Spreading speed of the on-state along a wide NMOS finger

1. Model and conventions

Let y run along the gate width and let u(y,t) be the body potential relative to the grounded source. The drain voltage is held constant, and the body is treated as a uniform sheet with sheet resistance Rs and capacitance C per area. Charge conservation gives

C u_t = (1/Rs) u_yy + i(u),

where i(u) is the net current density charging the body. The model takes

i(u) = −G (u−u1)(u−u2)(u−u3), with u1 < u2 < u3 and G > 0.

The slope of i is negative at u1 and u3 and positive at u2. Thus u1 (off) and u3 (conducting) are stable, while u2 is the threshold. With D = 1/(Rs C) and k = G/C,

u_t = D u_yy − k(u−u1)(u−u2)(u−u3).

A positive speed c means that the conducting state, on the left, invades the off-state, on the right.

The numbers below belong to a model finger with these assumed parameters: Rs = 5000 Ω per square, C = 1000 nF/cm², G = 1500 A/(V³ cm²), u1 = 0.1 V, u2 = 0.4 V and u3 = 0.9 V. They give D = 200 cm²/s.

2. Dimensional analysis

Define the swing A = u3−u1 and the threshold fraction a = (u2−u1)/A, with 0 < a < 1. Measure time in units of τ = 1/(kA²) and length in units of ℓ = √(D/k)/A. With v = (u−u1)/A, s = t/τ and z = y/ℓ, the equation becomes

v_s = v_zz + f(v), f(v) = v(1−v)(v−a).

One dimensionless parameter remains, so the speed must have the form

c = (ℓ/τ) g(a) = A√(kD) g(a).

The model finger has ℓ = 4.56 µm, τ = 1.04 ns and a = 0.375.

3. The function g(a)

A steady front depends on ξ = z − gs and obeys v″ + g v′ + f(v) = 0, with v = 1 far to the left and v = 0 far to the right. Try v′ = −b v(1−v) with b > 0. Then v″ = b²(1−2v)v(1−v), and division by v(1−v) leaves

b²(1−2v) − gb + v − a = 0.

The terms in v require b = 1/√2. The constant terms then give

g(a) = (1−2a)/√2, v = 1/[1 + exp(ξ/√2)].

No other monotone front has a different speed. Write p(v) = −v′ > 0, so that dp/dv = g − f/p. Near v = 0, p ≈ λv with λ² − gλ − a = 0, and the positive root λ rises with g. Near v = 1, p ≈ μ(1−v) with μ² + gμ − (1−a) = 0, and the positive root μ falls with g. For two speeds g₂ > g₁, the difference p₂−p₁ would therefore start positive and end negative. At its first zero its slope would be g₂−g₁ > 0, which contradicts a downward crossing.

In the original variables,

c = √(kD/2) (u1 + u3 − 2u2).

For the model finger c = 0.775 µm/ns. Between v = 9/10 and v = 1/10 the front spans 2√2 ln(9) ℓ = 28.4 µm.

4. Regimes of the material constants and levels

Sheet resistance, capacitance and current scale. Substituting D and k gives

c = (1/C) √(G/(2Rs)) (u1 + u3 − 2u2), ℓ = 1/(A√(Rs G)).

At fixed levels, doubling C halves the speed and leaves the front width unchanged. Multiplying Rs by four halves both speed and width. Multiplying G by four doubles the speed and halves the width. On an unbounded line these power laws have no corrections.

Levels. Let δ = u2−u1 and Δ = u3−u2. Then c = √(kD/2)(Δ−δ), which has three regimes:

• Δ ≫ δ: c = √(kD/2) Δ (1 − δ/Δ). The conducting state spreads.
• Δ = δ: c = 0. This is the crossover, with the threshold midway.
• Δ ≪ δ: c = −√(kD/2) δ (1 − Δ/δ). The off-state spreads.

With u1 and u3 fixed, a threshold shift du2 changes the speed by −√(2kD) du2. The relative change is −2 du2/(u1+u3−2u2), which diverges at the crossover. In the model finger, raising u2 by 10 mV lowers c by 10 %.

5. Regimes of the finger width

Let the finger have width W = wℓ and let no body current leave its ends, so v_z = 0 there. Integration by parts gives

d/ds ∫ ½v_z² dz = −∫ v_zz² dz + ∫ f′(v) v_z² dz.

Because v_z vanishes at both ends, ∫v_zz² dz ≥ (π/w)² ∫v_z² dz. The largest value of f′ is M = (1−a+a²)/3, reached at v = (1+a)/3. Hence the root-mean-square gradient decays at a rate of at least π²/w² − M per unit of s. The leading term for a narrow finger is π²/w², and −M is its correction. All gradients die out if

W < W* = πℓ/√M.

Such a finger cannot sustain a front. Once uniform, it follows dv/ds = f(v) and turns on if v > a.

In the opposite limit, consider a front centre at distance d = yd/ℓ from the end ahead of it, where yd is the physical distance. The unbounded profile has slope −(1/√2) exp(−d/√2) there to leading order for large d. Its misfit with the end condition thus falls exponentially, with decay length √2 ℓ.

The model finger has W* = 28.4 µm, below its chosen width of 100 µm, so the bound does not exclude a front. With the other parameters fixed, it would do so for Rs below 403 Ω per square.

Steady travel over the whole width takes W/c = 129 ns. This is the crossover in pulse length: during a chosen pulse of 100 ns, a front moving at c covers 77.5 µm and leaves part of the width off.

6. Regimes of a uniform drive current

Now let a uniform current density i₀ feed the body, with G unchanged. Since the charging current has negative slope at u1 and u3 and positive slope at u2, raising i₀ raises u1 and u3 and lowers u2. Let m be the mean of the three levels and x = u−m. The total charging current can be written

−G(x³ − qx) + i₀,

where i₀ is counted from the balanced case, whose levels are x = −√q, 0 and √q. Changing i₀ leaves m and q unchanged. Since u1+u2+u3 = 3m, the speed is c = −3√(kD/2) x2, where x2 = u2−m.

Set r = √(q/3). The cubic has turning points at x = ±r, so three distinct levels exist for |i₀| < i_f = 2Gr³. With j = i₀/i_f, the identity sin 3θ = 3 sin θ − 4 sin³θ gives the middle root x2 = −2r sin[arcsin(j)/3]. Therefore

c = 2c_f sin[arcsin(j)/3], c_f = 3r√(kD/2).

The two regimes for positive drive are:

• Weak drive, j → 0: c/c_f = (2j/3)(1 + 4j²/27 + …).
• Near loss of the off-state, j → 1: c/c_f = 1 − √(2(1−j)/3) + ….

The first follows from the power series of arcsin and sine. The second follows from arcsin(j) ≈ π/2 − √(2(1−j)). A crossover can be defined by equal absolute errors of the linear law 2j/3 and the square-root law; this occurs at j = 0.692. Reversing the drive reverses c.

The speed ratio c/c_f is plotted against √(1−j), with G, C, Rs and q held fixed, so that the square-root law becomes a straight line and the off-state is lost at the left edge. The full formula joins this line at the left and the linear law at the right, where the drive vanishes. In between it runs below the square-root law and above the linear one, and at the marked crossover, j = 0.692, it lies midway between them.

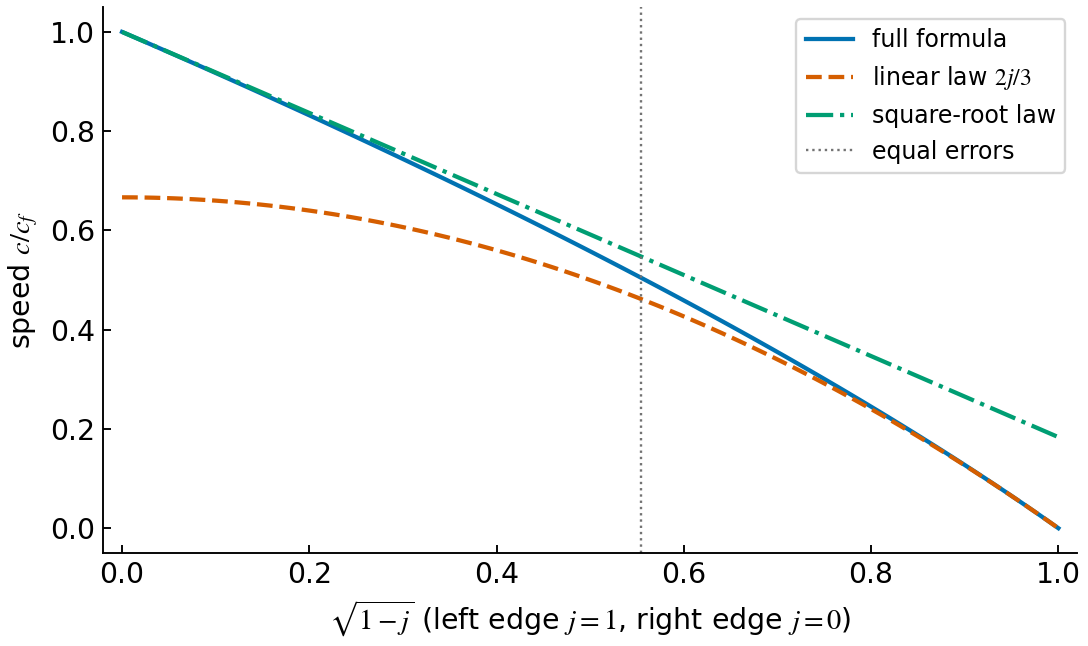

The assumed levels correspond to i₀ = 15.9 A/cm² and i_f = 38.1 A/cm², hence j = 0.417. The linear law gives 0.754 µm/ns, against 0.775 µm/ns from the full formula. At the loss of the off-state the speed tends to c_f = 2.71 µm/ns.